Dear colleague,

How does the Ge-rich core left by a slow set respond when you change one condition: the size of the molten dome, the Ge content of the alloy, the strength of the rejection, the history of the cell, or the speed of the front? I derive the composition of the last melt first. Then, for each change, I argue the sign, estimate the size and calculate it. The cell is a model of Ge-rich GeSbTe in which set means freezing from the melt. Its material parameters are assumed, so the numbers belong to the model.

## Premises

Content means the atom fraction of Ge, with Sb and Te counted together as the solvent. The distance from the centre of the dome is $\rho$, and the radius of the freezing front is $r$.

1. The melt starts as a hemisphere of radius $R$ on a flat base that passes no Ge. Melt and surrounding solid start with content $C_0$. The front is a concentric hemisphere that moves inwards.
2. Solid and melt have the same number of atoms per volume, whatever their content.
3. The melt is well mixed, with a uniform content $C$.
4. The solid forms with $k$ times the content of the melt at the front. The partition coefficient $k$ is constant, and $0<k<1$, so Ge is rejected.
5. Nothing diffuses in the solid.
6. When the melt at the front reaches a threshold $C_*$, with $C_0<C_*<1$, the remaining melt solidifies without further exchange with the shell around it. I call this remainder the core, and its radius $r_*$.

## The last melt

The melt has volume $V=2\pi r^3/3$ and holds an amount of Ge proportional to $CV$. When its volume changes by $dV<0$, it loses the Ge that is built into the new solid:

$$d(CV)=kC\,dV,\qquad\text{so}\qquad \frac{dC}{C}=-(1-k)\frac{dV}{V}=-3(1-k)\frac{dr}{r}.$$

Integration from $C=C_0$ at $r=R$ gives the Scheil law for a dome,

$$C(r)=C_0\left(\frac{R}{r}\right)^{s},\qquad s=3(1-k),\qquad r_*\le r\le R. \tag{1}$$

Each layer of the shell keeps the content with which it formed, so the frozen profile is

$$C_s(\rho)=kC_0\left(\frac{R}{\rho}\right)^{s},\qquad r_*<\rho\le R. \tag{2}$$

Of all the Ge in the dome, the melt holds the share $Cr^3/(C_0R^3)=(r/R)^{3k}$. Integrating (2) over the shell gives the share $1-(r/R)^{3k}$, so the two add up to one.

Setting $C=C_*$ in (1), and writing $L=\ln(C_*/C_0)$, gives the core radius and the share $Q$ of the dome's Ge that ends in the core:

$$r_*=R\,e^{-L/s},\qquad Q=\left(\frac{r_*}{R}\right)^{3k}=\exp\left(-\frac{kL}{1-k}\right). \tag{3}$$

The first-order responses follow by taking logarithms of (1) and (3) and differentiating. For the melt content, the front radius $r$ is held fixed:

$$\delta\ln C=\delta\ln C_0+s\,\delta\ln R-3\ln\frac{R}{r}\;\delta k, \tag{4}$$

$$\delta\ln r_*=\delta\ln R+\frac{\delta\ln C_0-\delta\ln C_*}{s}-\frac{L}{3(1-k)^2}\,\delta k. \tag{5}$$

For the reference cell I assume $R$ = 40 nm, $C_0$ = 0.40, $k$ = 0.6 and $C_*$ = 0.70. Then $s$ = 1.2, and the core has a radius of 25.1 nm. It fills 24.7% of the dome and holds 43.2% of its Ge. To compare cells at a fixed place, I put a probe at $r_p$ = 32 nm, which lies in the shell in all the cases below. The reference melt has content 0.523 when the front passes the probe, and it leaves there a solid of content 0.314.

## First change: a larger dome

Let a stronger pulse melt a dome of radius 48 nm, larger by 20%.

*Reasoning.* The balance contains the ratio $r/R$ and no other length, so the whole pattern is magnified. The core radius should grow by the same percentage as the dome, and $Q$ should stay fixed. The probe does not move with the pattern. A larger fraction of the dome has frozen when the front reaches it, so the melt there should be richer. Equation (4) estimates the gain as $s\,\delta R/R$, or 24.0%.

*Calculation.* Equation (1) gives a gain of 24.5% at the probe. Equation (3) gives $r_*$ = 30.1 nm with the same $Q$. The core still has content $C_*$, so the number of Ge atoms in it grows as $R^3$, by 72.8%.

## Second change: a richer alloy

Raise $C_0$ to 0.44, a relative increase of 10%, with $k$ and $C_*$ fixed.

*Reasoning.* The balance is linear in $C$, so the contents of melt and shell at a given radius should rise in proportion. The melt starts closer to the threshold and reaches it after less freezing, so the core should be larger. Equation (5) estimates the gain in radius as $\delta C_0/(sC_0)$, or 8.33%.

*Calculation.* By (3), $r_*$ is proportional to $C_0^{1/s}$ and grows by 8.27%. The core volume is proportional to $C_0^{1/(1-k)}$ and grows by 26.9%. Since $1/(1-k)>1$, the core volume responds more than proportionally to the alloy composition. The share $Q$ rises from 0.432 to 0.498.

Equation (3) contains $C_0$ and $C_*$ through their ratio. Dividing $C_*$ by a factor therefore changes $r_*$ and $Q$ as much as multiplying $C_0$ by that factor. The remaining shell tells the two changes apart, because (2) contains $C_0$ and does not contain $C_*$.

## Third change: stronger rejection

Lower $k$ to an assumed 0.5.

*Reasoning.* Each new layer takes up a smaller part of the Ge offered to it. The melt should enrich faster and reach the threshold at a larger radius. Equation (4) estimates a gain of 6.7% in the melt content at the probe, and (5) a gain of 11.7% in core radius.

For the shell two effects compete, since the solid takes a smaller fraction of a richer melt. Equation (2) decides between them:

$$\frac{\partial\ln C_s}{\partial k}=\frac1k-3\ln\frac{R}{\rho}. \tag{6}$$

This derivative is positive for $\rho>R\,e^{-1/(3k)}$, which is 23.0 nm in the reference cell. That radius lies inside the core, so a small decrease of $k$ makes the whole shell poorer. At the probe, (6) estimates a loss of 10.0%.

*Calculation.* At the probe the melt gains 6.9% and the solid loses 10.9%. The core radius grows by 9.8%, and $Q$ rises to 0.571. The growth of the radius is below its estimate because the coefficient $L/[3(1-k)^2]$ in (5) shrinks as $k$ falls.

## Fourth change: a cell that has been set before

Take the frozen reference cell, melt a smaller concentric dome of radius $R'$ = 35 nm, let it mix, and freeze it again. I require $r_*<R'\le R$, so that the whole core melts, and I assume that no Ge moves between the two operations.

*Reasoning.* In uniform alloy this smaller dome would give a smaller core, of radius 22.0 nm. In the used cell it melts material that is already enriched. No Ge crossed the radius $R'$ after the first front had passed it, so remelting and mixing restore the very melt that existed at that moment. The response should be zero.

*Calculation.* The new melt starts with the mean content of the core and of the remelted part of the shell:

$$C_0'=\frac{1}{R'^3}\left[C_*r_*^3+\int_{r_*}^{R'}3\rho^2C_s(\rho)\,d\rho\right]=C_0\left(\frac{R}{R'}\right)^{s}.$$

Its value is 0.470. Applying (1) to this melt gives

$$C=C_0'\left(\frac{R'}{r}\right)^{s}=C_0\left(\frac{R}{r}\right)^{s},$$

which is the first profile again, with the same core radius of 25.1 nm.

A second dome with $R'>R$ contains the whole first dome together with untouched alloy. Its mean content is $C_0$, and it freezes like a fresh dome of radius $R'$. By induction, after any sequence of concentric meltings that each extend beyond the existing core, the profile is that of the largest dome in the sequence. Under these premises, repeated cycles of equal size accumulate no further segregation.

## Fifth change: a faster set

Equation (1) contains no time; I let speed enter by replacing premise 3. Let the melt have a local content $c(\rho,t)$ that obeys the diffusion equation with an assumed constant coefficient $D$ = 2 nm²/ns. The rejected Ge must diffuse away from the front:

$$\frac{\partial c}{\partial t}=D\left(\frac{\partial^2c}{\partial\rho^2}+\frac{2}{\rho}\frac{\partial c}{\partial\rho}\right),\qquad D\frac{\partial c}{\partial\rho}=(1-k)\,c\,|\dot r|\quad\text{at }\rho=r. \tag{7}$$

I prescribe the motion $r^2=R^2(1-t/\tau)$, for which the Péclet number

$$P=\frac{r|\dot r|}{D}=\frac{R^2}{2D\tau}$$

is constant. Compare a slow set, with $\tau$ = 4000 ns and $P$ = 0.10, and a fast one, with $\tau$ = 400 ns and $P$ = 1.0.

*Reasoning.* Ge piles up at the front, so the content $C_f$ there exceeds the mean content $\bar C$ of the melt. The solid takes up $kC_f$, and the balance becomes $d(\bar CV)=k_e\bar C\,dV$, with an effective coefficient $k_e=kC_f/\bar C>k$. The mean melt should enrich more slowly.

For the size, take a profile of fixed shape and work to first order in $P$. The melt then enriches at the same rate everywhere, so (7) makes $c$ a parabola in $\rho$, with its slope set by the condition at the front:

$$c=C_f\left[1-\frac{(1-k)P}{2}\left(1-\frac{\rho^2}{r^2}\right)\right].$$

The volume average of $\rho^2/r^2$ is $3/5$. The coefficient $k_e$ and the new exponent $\sigma=3(1-k_e)$ are therefore

$$k_e\simeq k\left[1+\frac{(1-k)P}{5}\right],\qquad \sigma\simeq s\left(1-\frac{kP}{5}\right). \tag{8}$$

The core radius feels two opposing effects. Slower enrichment delays the threshold, while the pile-up brings it forward, because premise 6 refers to the front. For constant $k_e$ the balance gives $\bar C=C_0(R/r)^\sigma$, and the condition $C_f=C_*$ gives

$$r_*=R\left(\frac{k_eC_0}{kC_*}\right)^{1/\sigma}. \tag{9}$$

Inserting (8) and expanding to first order gives the change from the well-mixed radius,

$$\delta\ln r_*\simeq\frac{P}{15}\left(1-\frac{kL}{1-k}\right)=\frac{P}{15}\,(1+\ln Q), \tag{10}$$

where $Q$ is the well-mixed share from (3). To this order, a faster front enlarges the core if $Q>1/e$ and shrinks it if $Q<1/e$. The reference cell is of the first kind. For the fast set the estimates are $\sigma$ = 1.056 and a gain in core radius of 1.1%.

*Calculation.* Put $c=A\,r^{-\sigma}g(\xi)$, with $\xi=\rho/r$ and $A$ constant. Then (7) becomes

$$g''+\frac{2}{\xi}g'=P\,(\sigma g+\xi g'),\qquad g'(1)=(1-k)P\,g(1).$$

With $z=P\xi^2/2$ the differential equation is Kummer's equation. Its solution regular at the centre is $g=M(\sigma/2,3/2,z)$, where $M$ is the confluent hypergeometric function ${}_1F_1$. Since $dM(a,b,z)/dz=(a/b)M(a+1,b+1,z)$, the condition at the front reads

$$\sigma\,M\!\left(\frac{\sigma}{2}+1,\frac52,\frac P2\right)=3(1-k)\,M\!\left(\frac{\sigma}{2},\frac32,\frac P2\right). \tag{11}$$

As a further premise, the melt has this profile from the start, with mean content $C_0$. The ratio $C_f/\bar C$ is then constant, and (9) holds with $k_e=1-\sigma/3$. The core has mean content $kC_*/k_e$ and holds the share $(r_*/R)^{3k_e}$ of the Ge. As $P\to0$, (11) gives $\sigma\to s$, and (1) is recovered.

Solving (11) numerically between $\sigma=0$ and $\sigma=3$ gives 1.186 for the slow set and 1.058 for the fast one. The slow set has a core radius 0.11% above the well-mixed value. The fast set has one 0.92% above it, and the mean content of its core falls from 0.70 to 0.649, a relative loss of 7.3%. In this cell, at these two speeds, the relative change in the mean content of the core exceeds that in its radius.

## The responses side by side

| Case | Mean melt content, front at probe | Solid content at probe | Core radius (nm) | Share of Ge in core |
|---|---|---|---|---|
| Reference | 0.523 | 0.314 | 25.1 | 0.432 |
| Dome radius 48 nm | 0.651 | 0.390 | 30.1 | 0.432 |
| Alloy content 0.44 | 0.575 | 0.345 | 27.2 | 0.498 |
| Partition coefficient 0.5 | 0.559 | 0.280 | 27.5 | 0.571 |
| Remelted to 35 nm | 0.523 | 0.314 | 25.1 | 0.432 |
| Slow set, 4000 ns | 0.521 | 0.315 | 25.1 | 0.430 |
| Fast set, 400 ns | 0.506 | 0.328 | 25.3 | 0.412 |

For the remelted cell, the share refers to the Ge of the original dome.

Four of the five changes in the table enlarge the core, so the sign of that response cannot tell you which of them acted. The solid content at the probe and the core's share of the Ge, taken together, separate all five for this reference cell and probe. Here a larger dome raises the first and leaves the second fixed. A richer alloy raises both. Stronger rejection lowers the first and raises the second. A faster set raises the first and lowers the second. Remelting a smaller dome changes neither.

This comparison of the changes can be followed in the frozen profiles, which I plot against $\rho$ with the core at its mean content, changing one condition at a time as in the table from the reference cell ($R$ = 40 nm, $C_0$ = 0.40, $k$ = 0.6) and holding $C_*$ = 0.70 fixed. Each profile drops at the edge of the core, falls outwards through the shell and returns to the alloy content at the edge of the dome. Only stronger rejection lowers the solid content at the probe, and only the fast set lowers the plateau of the core.

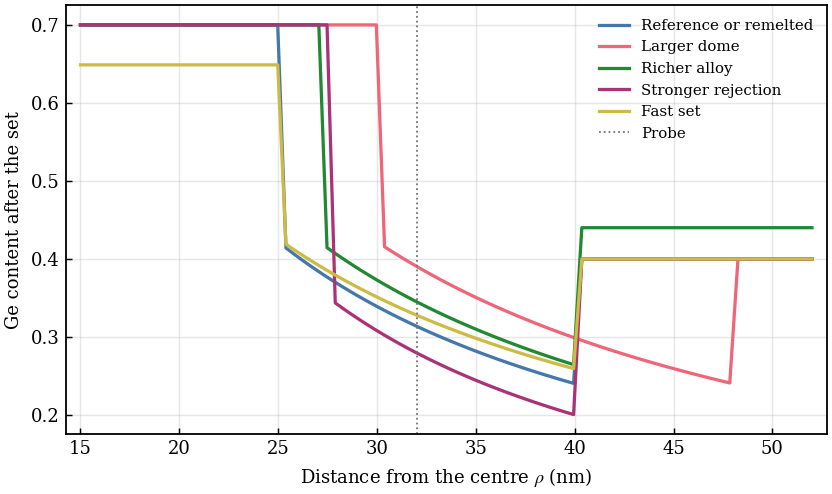

With best wishes